# Why does the silanol acidity constant appear in the isotherm for Al³⁺ on oxidised silicon?

**Question**

I model the native oxide on a silicon wafer as a surface with a fixed number of silanol sites. The wafer sits in a weakly acidic rinse, between pH 4 and pH 5.5, with free Al³⁺ at 10⁻⁹ mol/L. Aluminium takes the place of a proton:

$$\mathrm{SiOH + M^{z+} \rightleftharpoons SiOM^{(z-1)+} + H^+},\qquad \text{constant } K .$$

Counting SiOH and SiOM as the two possible forms of a site, I get $\theta = K[\mathrm M]/([\mathrm H^+]+K[\mathrm M])$ for the metal-occupied fraction. My notes have instead

$$\theta=\frac{K[\mathrm M]}{[\mathrm H^+]+K_a+K[\mathrm M]},$$

where $K_a$ is the acidity constant of the silanol and surface electrostatics is neglected. Where does $K_a$ come from? Should metal binding to SiO⁻ be added as a further term? And why is the charge $z=3$ of aluminium missing from the formula? I would like to see the result derived in two ways that do not lean on each other.

---

**Answer**

The formula in your notes is right. Your version leaves out the sites that have lost their proton without gaining a metal ion. Those sites belong to the total, and $K_a$ counts them. Binding to SiO⁻ needs no further term, and $z$ drops out because one metal ion replaces one proton and no electrostatic work is included.

## Conventions

- Square brackets are equilibrium concentrations in the rinse, in mol/L. $[\mathrm M]$ is the free ion, here Al³⁺; dissolved aluminium bound in hydroxo complexes is not part of it.
- Curly brackets are numbers of surface sites per unit area.
- The solution is ideal and dilute, with standard concentration $c^\circ = 1$ mol/L, so $[\mathrm H^+] = 10^{-\mathrm{pH}}\,c^\circ$.
- Each site is in one of three forms: SiOH, SiO⁻ or SiOM. All sites are alike, and a metal ion occupies one site.

With these conventions $K$ is a pure number and $K_a$ is a concentration.

## Derivation 1: mass action and a site balance

The two equilibria are metal exchange and loss of a proton, $\mathrm{SiOH \rightleftharpoons SiO^- + H^+}$. Their mass-action laws read

$$K=\frac{\{\mathrm{SiOM}\}[\mathrm H^+]}{\{\mathrm{SiOH}\}[\mathrm M]},\qquad
K_a=\frac{\{\mathrm{SiO^-}\}[\mathrm H^+]}{\{\mathrm{SiOH}\}} .$$

Both contain $\{\mathrm{SiOH}\}$, so the other two populations can be expressed through it:

$$\{\mathrm{SiOM}\}=\frac{K[\mathrm M]}{[\mathrm H^+]}\{\mathrm{SiOH}\},\qquad
\{\mathrm{SiO^-}\}=\frac{K_a}{[\mathrm H^+]}\{\mathrm{SiOH}\}.$$

The total site density $N_s$ is the sum of the three populations:

$$N_s=\{\mathrm{SiOH}\}\left(1+\frac{K_a}{[\mathrm H^+]}+\frac{K[\mathrm M]}{[\mathrm H^+]}\right).$$

Divide $\{\mathrm{SiOM}\}$ by $N_s$. The unknown $\{\mathrm{SiOH}\}$ cancels, and multiplying numerator and denominator by $[\mathrm H^+]$ gives

$$\boxed{\theta=\frac{\{\mathrm{SiOM}\}}{N_s}=\frac{K[\mathrm M]}{[\mathrm H^+]+K_a+K[\mathrm M]}}$$

The three terms of the denominator stand in the ratio SiOH : SiO⁻ : SiOM. Dropping the middle one gives your two-form expression.

**Binding to SiO⁻.** Dividing the two mass-action laws gives

$$\frac{\{\mathrm{SiOM}\}}{\{\mathrm{SiO^-}\}[\mathrm M]}=\frac{K}{K_a}.$$

This is the equilibrium constant of $\mathrm{SiO^- + M^{z+} \rightleftharpoons SiOM^{(z-1)+}}$. It is fixed by the two constants already in use. The reaction leads to the same occupied form by another path, so a separate term would count the same sites twice.

## Derivation 2: statistical weights of one site

This route starts from Gibbs probabilities and postulates no mass-action law for the surface.

Take one site in contact with the rinse, which acts as a reservoir of protons and metal ions at temperature $T$ and fixed pressure. Let $g_O$, $g_H$ and $g_M$ be the free energies of the site as SiO⁻, SiOH and SiOM. They include the local hydration at the fixed chemical potential of water. Write $\beta=1/(k_BT)$. The chemical potentials per ion in the ideal dilute solution are

$$\mu_H=\mu_H^\circ+k_BT\ln\frac{[\mathrm H^+]}{c^\circ},\qquad
\mu_M=\mu_M^\circ+k_BT\ln\frac{[\mathrm M]}{c^\circ}.$$

Relative to the bare site SiO⁻, the form SiOH holds one proton and SiOM holds one metal ion. The grand partition function of the site is therefore

$$\xi=e^{-\beta g_O}+e^{-\beta(g_H-\mu_H)}+e^{-\beta(g_M-\mu_M)} .$$

The mean number of metal ions on the site is the occupied fraction:

$$\theta=k_BT\,\frac{\partial\ln\xi}{\partial\mu_M}=\frac{e^{-\beta(g_M-\mu_M)}}{\xi}.$$

Now divide each weight by that of SiOH. For the bare site,

$$\frac{e^{-\beta g_O}}{e^{-\beta(g_H-\mu_H)}}
=e^{-\beta(g_O+\mu_H^\circ-g_H)}\,\frac{c^\circ}{[\mathrm H^+]} .$$

For the metal-occupied site,

$$\frac{e^{-\beta(g_M-\mu_M)}}{e^{-\beta(g_H-\mu_H)}}
=e^{-\beta(g_M+\mu_H^\circ-g_H-\mu_M^\circ)}\,\frac{[\mathrm M]}{[\mathrm H^+]} .$$

The prefactors do not depend on the concentrations. Name them

$$K_a=c^\circ e^{-\beta(g_O+\mu_H^\circ-g_H)},\qquad
K=e^{-\beta(g_M+\mu_H^\circ-g_H-\mu_M^\circ)} .$$

The exponents contain the standard free energies of deprotonation and of exchange: products minus reactants. A ratio of weights is also a ratio of mean populations. Hence these are the same $K_a$ and $K$ as in the question, and their constancy has now been derived. Inserting the ratios,

$$\theta=\frac{K[\mathrm M]/[\mathrm H^+]}{1+K_a/[\mathrm H^+]+K[\mathrm M]/[\mathrm H^+]}
=\frac{K[\mathrm M]}{[\mathrm H^+]+K_a+K[\mathrm M]} .$$

For $N$ independent sites the partition function is $\xi^N$, so the mean number of metal ions is $N\theta$. The second derivative of $\ln\xi^N$ also gives the variance:

$$\mathrm{Var}(n_M)=(k_BT)^2\,\frac{\partial^2\ln\xi^N}{\partial\mu_M^2}=N\theta(1-\theta).$$

The site balance of the first route contains mean populations and does not supply this spread.

## Where the charge of aluminium went

The second derivation shows where $z$ would enter. Suppose all sites sit at one fixed electrostatic potential $\psi$ relative to the bulk rinse. With $e$ the elementary charge, the forms SiO⁻, SiOH and SiOM carry charges $-e$, $0$ and $(z-1)e$, so their free energies shift by $-e\psi$, $0$ and $(z-1)e\psi$. The isotherm keeps its form, with the replacements

$$K_a\to K_a\,e^{\beta e\psi},\qquad K\to K\,e^{-(z-1)\beta e\psi}.$$

For Al³⁺ the second exponent is $-2\beta e\psi$. Neglecting surface electrostatics means $\psi=0$. Both factors are then 1, and $z$ survives merely in the label of the surface complex.

## What the formula says about the rinse

**Dependence on metal.** Since $1-\theta=([\mathrm H^+]+K_a)/([\mathrm H^+]+K_a+K[\mathrm M])$,

$$\frac{\theta}{1-\theta}=\frac{K[\mathrm M]}{[\mathrm H^+]+K_a}.$$

At fixed pH this is a Langmuir isotherm with binding constant $K/([\mathrm H^+]+K_a)$. Half of the sites are occupied at $[\mathrm M]=([\mathrm H^+]+K_a)/K$.

**Dependence on pH.** At fixed free metal concentration,

$$\frac{\partial\log_{10}\theta}{\partial\,\mathrm{pH}}
=\frac{[\mathrm H^+]}{[\mathrm H^+]+K_a+K[\mathrm M]}
=\frac{\{\mathrm{SiOH}\}}{N_s}.$$

The slope equals the fraction of sites that still hold a proton. It therefore lies between 0 and 1 for every $z$, including $z=3$: each exchange releases one proton.

**Numbers for your case.** Take the model parameters $K=$ 0.1 (assumed), $K_a=$ 2 × 10⁻⁷ mol/L (assumed) and $N_s=$ 5 × 10¹⁴ cm⁻² (assumed). With free Al³⁺ held at 10⁻⁹ mol/L, the model gives:

| pH | SiO⁻ fraction | $\theta$ | Al per cm² |
|---|---|---|---|
| 4 | 0.00200 | 9.98 × 10⁻⁷ | 4.99 × 10⁸ |
| 5 | 0.0196 | 9.80 × 10⁻⁶ | 4.90 × 10⁹ |
| 5.5 | 0.0595 | 2.97 × 10⁻⁵ | 1.49 × 10¹⁰ |

The aluminium coverage rises with pH because fewer protons compete for the sites. Your two-form expression exceeds the three-form result by the relative amount $K_a/([\mathrm H^+]+K[\mathrm M])$. In this model that is 0.20 % at pH 4 and 6.3 % at pH 5.5.

The two isotherms separate as the pH rises: the three-form result levels off beyond pH 6.70, where $[\mathrm H^+]=K_a$, while the two-form expression keeps climbing. Both are plotted against pH with free Al³⁺ held at 10⁻⁹ mol/L, $K=$ 0.1 and, for the three-form curve, $K_a=$ 2 × 10⁻⁷ mol/L. The part above pH 5.5 lies outside your rinse and extends the model only to show the effect of $K_a$.

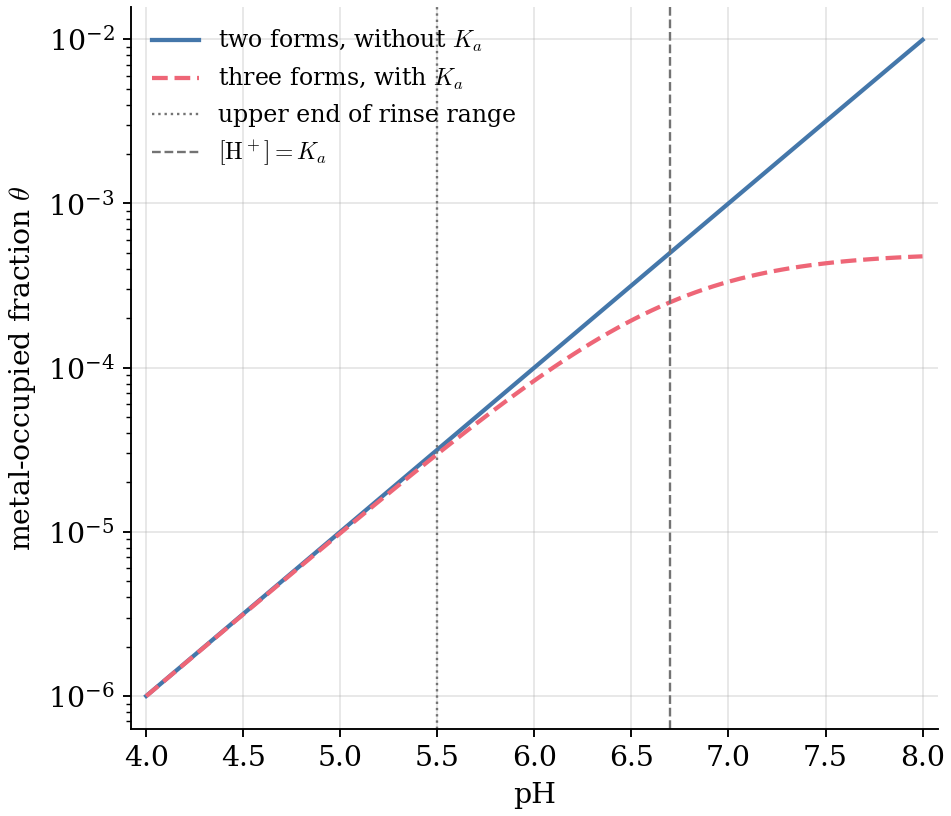

The variance gives the scatter between equal patches of surface. At pH 5, a patch of 10⁻⁸ cm² carries on average 49.0 aluminium ions, with a standard deviation of 7.00.

**Getting the constants from coverages.** Inverting the isotherm gives

$$\frac1\theta=1+\frac{K_a}{K[\mathrm M]}+\frac{[\mathrm H^+]}{K[\mathrm M]} .$$

At fixed $[\mathrm M]$, a plot of $1/\theta$ against $[\mathrm H^+]$ is a straight line. With slope $s$ and intercept $b$, the constants are $K=1/(s[\mathrm M])$ and $K_a=(b-1)/s$.

## What each route assumes

**Both routes** assume equilibrium between surface and rinse, one class of sites, the three listed forms, one metal ion per site, an ideal dilute solution and no surface potential. In both, $[\mathrm M]$ is the free concentration after equilibrium has been reached. If the wafer takes up a noticeable share of the metal, the initial concentration must first be corrected by a metal balance.

**Derivation 1** also assumes that the two mass-action quotients stay constant as the coverage changes. It takes this as a premise about average populations and needs no microscopic picture of a site. Its remaining step is the conservation of sites.

**Derivation 2** assumes instead that each site follows Gibbs statistics in contact with a reservoir, and that $g_O$, $g_H$ and $g_M$ do not depend on the state of neighbouring sites. From this it derives the constancy of the quotients. The independence of the sites also yields the variance.

The routes thus meet at the same isotherm from different premises: constant reaction quotients in the first, independent sites with fixed free energies in the second. In both, $K_a$ is there because a site without a proton need not hold a metal ion.